\paragraph{The statement under comment.}
A trap-free diode with space-charge-limited current, constant mobility and Einstein diffusion noise has, at low frequency, the open-circuit voltage noise
\begin{equation}
S_V = 8k_BT\,R,\qquad R=\frac{dV}{dI}. \label{main}
\end{equation}
This is twice the Nyquist expression $4k_BTR$ written with the same differential resistance. The comments below supply the steps between the premises and the factor 8.

\paragraph{On ``diode'': geometry and signs.}
An undoped layer lies between an electron-injecting contact at $x=0$ (the cathode) and a collecting contact at $x=L$ (the anode). The cross-section is $A$, and all quantities are averaged over it. Let $q>0$ be the elementary charge and $n$ the electron density. The field vector points from anode to cathode, and $E$ denotes its magnitude. Current is counted positive in the same direction, from anode to cathode inside the layer. With these signs Gauss's law and the voltage read
\begin{equation}
\varepsilon\frac{\partial E}{\partial x}=qn,\qquad V=\int_0^L E\,dx . \label{gauss}
\end{equation}
Spectral densities are one-sided in the frequency $f$: a variance is $\int_0^\infty S\,df$.

\paragraph{On ``trap-free'' and ``constant mobility'': the premises.}
\begin{enumerate}
\item Mobile electrons are the sole charge in the layer, and the permittivity $\varepsilon$ is uniform.
\item The mean current is drift with a constant mobility $\mu$. Mean diffusion current is omitted.
\item The cathode supplies as many electrons as the layer draws, so that $E=0$ at $x=0$, also while the current fluctuates.
\item Electron velocities fluctuate independently of one another. Their correlation time is short against the periods considered, and the diffusion coefficient is $D=\mu k_BT/q$ at the lattice temperature $T$.
\item The contacts add no noise voltage.
\end{enumerate}

\paragraph{On the steady state: use the transit time as coordinate.}
Drift and Gauss's law give the steady current density
\begin{equation}
J=qn\mu E_0=\frac{\varepsilon\mu}{2}\frac{d(E_0^2)}{dx}
\quad\Longrightarrow\quad
E_0=\sqrt{\frac{2Jx}{\varepsilon\mu}}, \label{field}
\end{equation}
where $E_0(0)=0$ fixes the integration constant. An electron that drifts from the cathode reaches $x$ after the time
\begin{equation}
s(x)=\int_0^x\frac{dx'}{\mu E_0(x')}=\sqrt{\frac{2\varepsilon x}{\mu J}},\qquad \tau=s(L). \label{transit}
\end{equation}
Elimination of $x$ gives two relations that shorten everything that follows:
\begin{equation}
E_0=\frac{J}{\varepsilon}\,s,\qquad dx=\mu E_0\,ds=\frac{\mu J}{\varepsilon}\,s\,ds. \label{svar}
\end{equation}

\paragraph{On $R$: why it is half of $V/I$.}
The voltage follows from (\ref{svar}), and with $\tau$ from (\ref{transit}) it becomes a function of $J$ at fixed $L$:
\begin{equation}
V=\int_0^\tau \mu E_0^2\,ds=\frac{\mu J^2\tau^3}{3\varepsilon^2}
=\frac23\sqrt{\frac{2J}{\varepsilon\mu}}\;L^{3/2}. \label{volt}
\end{equation}
Solved for $J$, this is the Mott--Gurney law
\begin{equation}
J=\frac{9}{8}\,\varepsilon\mu\,\frac{V^2}{L^3}. \label{mg}
\end{equation}
Since $V\propto J^{1/2}$ and $I=JA$,
\begin{equation}
R=\frac{dV}{dI}=\frac{V}{2I}=\frac{\mu J\tau^3}{6\varepsilon^2A}. \label{R}
\end{equation}
The derivative has to be taken at fixed $L$. The time $\tau$ varies as $J^{-1/2}$, so the first form of $V$ in (\ref{volt}) must not be differentiated at fixed $\tau$.

\paragraph{On ``local diffusion noise'': where $4q^2Dn$ comes from.}
For one electron let $C(t)$ be the correlation function of the velocity fluctuation along $x$. The diffusion coefficient is $D=\int_0^\infty C(t)\,dt$. The one-sided spectral density of the velocity, at frequencies far below the inverse correlation time, is
\begin{equation}
S_v=2\int_{-\infty}^{\infty}C(t)\,dt=4D .
\end{equation}
A slab of thickness $\Delta x$ holds $nA\Delta x$ electrons on average. The current averaged over the slab is $(q/\Delta x)$ times the sum of their velocities. Independent velocities add in their spectral densities, so the slab current $i_n$ has
\begin{equation}
S_{i}=\left(\frac{q}{\Delta x}\right)^2 nA\,\Delta x\;4D=\frac{4q^2DnA}{\Delta x}
=\frac{4k_BT\,\sigma A}{\Delta x},\qquad \sigma=qn\mu. \label{source}
\end{equation}
The last form uses the Einstein relation. Currents of different slabs are uncorrelated.

\paragraph{On a possible double count.}
The electron density fluctuates too, but this is no second source. A velocity fluctuation moves charge, the moved charge changes $E$ through (\ref{gauss}), and the changed $E$ and $n$ alter the drift current. All of this is response, and the impedance field contains it.

\paragraph{On ``impedance field'': the response to one slab.}
Let $j=i_n/A$ be the noise current density. At low frequency the displacement current drops out, and the total current density, which is uniform in $x$, is
\begin{equation}
J=\frac{\varepsilon\mu}{2}\frac{\partial(E^2)}{\partial x}+j(x). \label{pert}
\end{equation}
The open-circuit noise voltage is the voltage fluctuation at a total current held at its steady value, so $J$ stays fixed. Concentrate the source at $x'>0$ by setting $Aj=p\,\delta(x-x')$, where $p$ is a current times a length. With $E(0)=0$, integration gives, for $x>x'$,
\begin{equation}
E^2=\frac{2}{\varepsilon\mu}\left(Jx-\frac pA\right)
\quad\Longrightarrow\quad
\delta E=-\frac{p}{\varepsilon\mu A\,E_0(x)} \label{dE}
\end{equation}
to first order in $p$, while $\delta E=0$ for $x<x'$. The first-order step is legitimate although $E_0$ vanishes at the cathode: the relative change $|\delta E|/E_0=|p|/(2AJx)$ is at most $|p|/(2AJx')$, and a small enough $p$ makes this bound as small as desired.

The voltage change is the integral of $\delta E$ from $x'$ to $L$. The factor $1/(\mu E_0)$ in it is $ds/dx$, hence
\begin{equation}
\delta V=-z(x')\,p,\qquad
z(x')=\frac{1}{\varepsilon A}\int_{x'}^{L}\frac{dx}{\mu E_0}=\frac{\tau-s(x')}{\varepsilon A}. \label{z}
\end{equation}
The impedance field $z$, in ohms per metre, is therefore the remaining transit time divided by $\varepsilon A$. It is largest at the cathode and zero at the anode.

\paragraph{On the sign and a check of $z$.}
The minus sign in (\ref{z}) is that of a noise current source in parallel with a resistor, and it disappears in the spectral density. An imposed uniform change $\delta J$ of the total current enters (\ref{pert}) as $-j$ does, so $z$ must integrate to the differential resistance. It does:
\begin{equation}
\int_0^L z\,dx=\frac{\mu J}{\varepsilon^2A}\int_0^\tau(\tau-s)\,s\,ds=\frac{\mu J\tau^3}{6\varepsilon^2A}=R. \label{check}
\end{equation}

\paragraph{On ``integrating'': the factor 8.}
A slab contributes $p=i_n\Delta x$, and its voltage has the spectral density $z^2(\Delta x)^2S_i$. The sum over uncorrelated slabs becomes
\begin{equation}
S_V=\int_0^L 4k_BT\,\sigma A\,z^2\,dx. \label{sum}
\end{equation}
Because $\sigma=J/E_0$ and $dx=\mu E_0\,ds$, the product $\sigma\,dx$ equals $\mu J\,ds$. The electron density diverges at the cathode, yet equal intervals of transit time carry equal source strength, and the integral is finite:
\begin{equation}
S_V=\frac{4k_BT\,\mu J}{\varepsilon^2A}\int_0^\tau(\tau-s)^2\,ds
=\frac{4k_BT\,\mu J\tau^3}{3\varepsilon^2A}=8k_BT\,R. \label{result}
\end{equation}
The last step is (\ref{R}).

\paragraph{On ``twice Nyquist'': what differs from a resistor.}
In a uniform neutral conductor of fixed $n$, the condition of constant current gives $\delta E=-j/\sigma$ at the place of the source and nowhere else. Then $z=1/(\sigma A)$, so $\sigma Az=1$, and (\ref{sum}) returns $4k_BT\int z\,dx=4k_BTR$. In the diode the same product is
\begin{equation}
\sigma A z=\frac{\tau-s}{s}. \label{product}
\end{equation}
It exceeds 1 in the first half of the transit time and is below 1 in the second half. Its average with the weight $z\,dx\propto s(\tau-s)\,ds$ is
\begin{equation}
\frac{\int_0^\tau(\tau-s)^2ds}{\int_0^\tau s(\tau-s)\,ds}=\frac{1/3}{1/6}=2,
\end{equation}
which is the factor in question. Nyquist's theorem is not contradicted, since it presupposes thermal equilibrium and the diode carries a steady current. Nor can (\ref{result}) be continued to equilibrium: by (\ref{mg}) and (\ref{R}), $R=4L^3/(9\varepsilon\mu AV)$ diverges as $V\to0$.

\paragraph{On a short cut that gives the right total.}
Equation (\ref{R}) turns the result into $S_V=4k_BT\,V/I$. The same total appears if each slab is treated as a separate resistor $\Delta x/(\sigma A)$ with its own Nyquist voltage, because $\int dx/(\sigma A)=V/I$. The distribution along the layer is nevertheless wrong. The short cut weights the interval $ds$ by $s^2$ and puts most noise near the anode, whereas (\ref{result}) weights it by $(\tau-s)^2$ and puts most noise near the cathode. The totals agree because the substitution $s\to\tau-s$ maps one integral onto the other.

The two curves are mirror images about $s=\tau/2$, so the areas under them are equal, but the impedance field puts the maximum at the cathode and the short cut puts it at the anode. Plotted is the low-frequency contribution to $S_V$ per unit of $s/\tau$, divided by the total $S_V$; in this form it contains no parameter of the diode. Since $x/L=(s/\tau)^2$ by (\ref{transit}), the crossing at half the transit time lies at $x=L/4$.

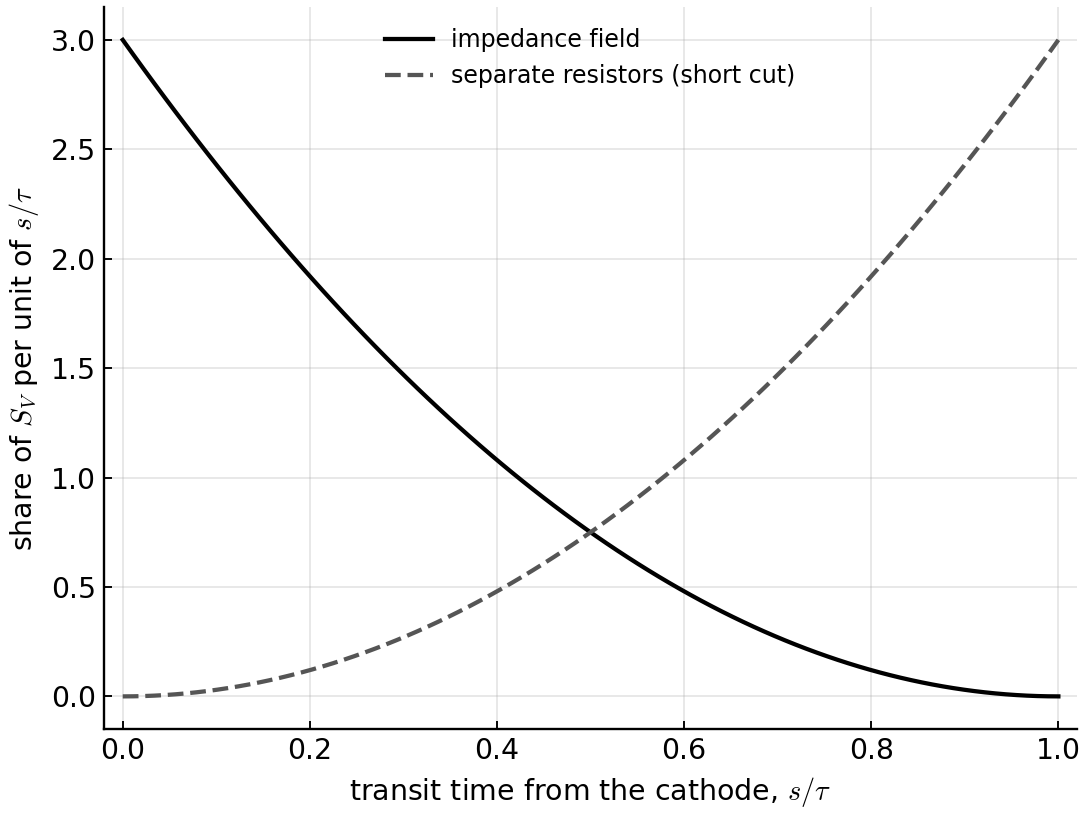

\paragraph{On ``low frequency'': the scale is the transit time.}
For a time factor $e^{i\omega t}$ with $\omega=2\pi f$, the displacement current adds $i\omega\varepsilon\,\delta E$ to the linearised equation:
\begin{equation}
i\omega\varepsilon\,\delta E+\varepsilon\mu\frac{d(E_0\,\delta E)}{dx}=-j .
\end{equation}
Beyond the source, $y=E_0\,\delta E$ obeys $dy/ds=-i\omega y$. It starts from the jump $-p/(\varepsilon\mu A)$ at $s'=s(x')$. Integration of $\delta E\,dx=\mu y\,ds$ gives
\begin{equation}
z(x',\omega)=\frac{1}{\varepsilon A}\int_{s'}^{\tau}e^{-i\omega(s-s')}ds
=\frac{1-e^{-i\omega(\tau-s')}}{i\omega\,\varepsilon A}.
\end{equation}
With $|z|^2$ in place of $z^2$ in (\ref{sum}), and with the impedance $Z(\omega)=\int_0^L z\,dx$,
\begin{equation}
S_V(\omega)=\frac{8k_BT\,\mu J}{\varepsilon^2A}\,\frac{\omega\tau-\sin\omega\tau}{\omega^3},
\qquad
\mathrm{Re}\,Z(\omega)=\frac{\mu J}{\varepsilon^2A}\,\frac{\omega\tau-\sin\omega\tau}{\omega^3}.
\end{equation}
Thus $S_V=8k_BT\,\mathrm{Re}\,Z$ holds throughout the frequency range in which the source (\ref{source}) is white. The approach to (\ref{main}) is
\begin{equation}
\frac{S_V(\omega)}{S_V(0)}=\frac{6(\theta-\sin\theta)}{\theta^3}=1-\frac{\theta^2}{20}+\dots,\qquad \theta=\omega\tau. \label{ratio}
\end{equation}

\paragraph{On the omitted mean diffusion current.}
The solution itself shows where premise 2 is strained. With $n\propto x^{-1/2}$, the ratio of diffusion to drift current computed from the drift solution is
\begin{equation}
\frac{D\,|dn/dx|}{n\mu E_0}=\frac{k_BT}{3qV}\left(\frac Lx\right)^{3/2}.
\end{equation}
It reaches 1 at $x_D=L\,\rho^{2/3}$ with $\rho=k_BT/(3qV)$, which corresponds to $s/\tau=\rho^{1/3}$. By (\ref{result}) the layer $x<x_D$ supplies the share $1-(1-\rho^{1/3})^3$ of $S_V$. This share tends to zero as $k_BT/(qV)\to0$, but slowly, as $3\rho^{1/3}$. The factor 8 is thus a result of the drift-only model.

\paragraph{Numerical illustration: an n-i-n silicon diode.}
Take an intrinsic layer of 10 $\mu$m at 300 K, an area of 0.01 mm$^2$ and a bias of 2 V. The relative permittivity is 11.7 (compiled value, Ioffe Institute, 300 K). The mobility is an assumed constant, 1400 cm$^2$/(V s), so the following numbers are those of the model.

Equation (\ref{mg}) gives a current of 0.653 mA, and (\ref{R}) gives $R=$ 1530 $\Omega$. The noise is then
\begin{equation}
S_V=8k_BTR=\text{5.08 \times 10^{-17}}\ \mathrm{V^2/Hz},
\end{equation}
against 2.54 × 10⁻¹⁷ V$^2$/Hz from the Nyquist expression with the same $R$. In a bandwidth of 10⁶ Hz at low frequency the rms noise voltage is 7.13 × 10⁻⁶ V.

The transit time is $\tau=4L^2/(3\mu V)=$ 0.476 ns, from (\ref{transit}) and (\ref{mg}). At a frequency of 10⁸ Hz the ratio (\ref{ratio}) is 0.9955. The layer in which the computed diffusion current exceeds drift is $x_D=$ 0.265 $\mu$m thick, and the drift-only model assigns 41.3 percent of $S_V$ to it.